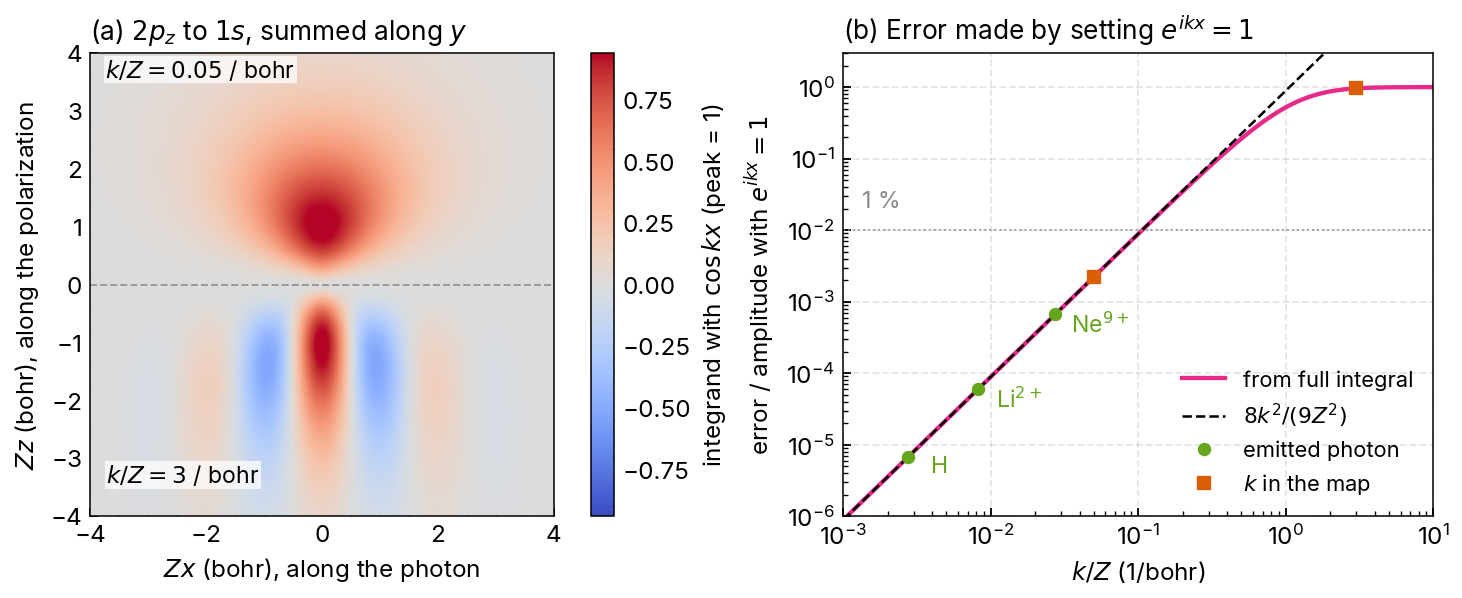

**Problem.** An ion with nuclear charge $Z$ and a single electron drops from $2p_z$ to $1s$, emitting a photon of wave number $k=2\pi/\lambda$. The simple formula for the emission amplitude sets the light wave's factor $e^{ikx}$ to 1 across the whole ion. For which $Z$ does this cost less than 1 % of the amplitude?

**Solution.**

1. *What goes wrong at large $k$?* In the lower half of (a), the wave changes sign within the ion, so blue regions cancel red ones. The upper half, at small $k$, has one colour: almost nothing cancels.

2. *Find the limit.* In (b), follow the dotted line to the magenta curve and read $k/Z$ there. Divide by the value at the Ne$^{9+}$ point. The ratio is about 4.

3. *Turn it into $Z$.* The photon energy grows as $Z^2$, and so does $k$. Hence $k/Z$ grows as $Z$. Neon has $Z=10$, so the limit is $Z\approx4\times10=40$.

**Range.** Setting $e^{ikx}=1$ is good to 1 % from hydrogen up to $Z\approx40$. This is the error of that one step. The curve uses nonrelativistic orbitals, yet at $Z=40$ the electron's typical speed in $1s$ is about $40/137\approx0.3$ of light speed. An amplitude correct to 1 % overall would need the relativistic corrections worked out too.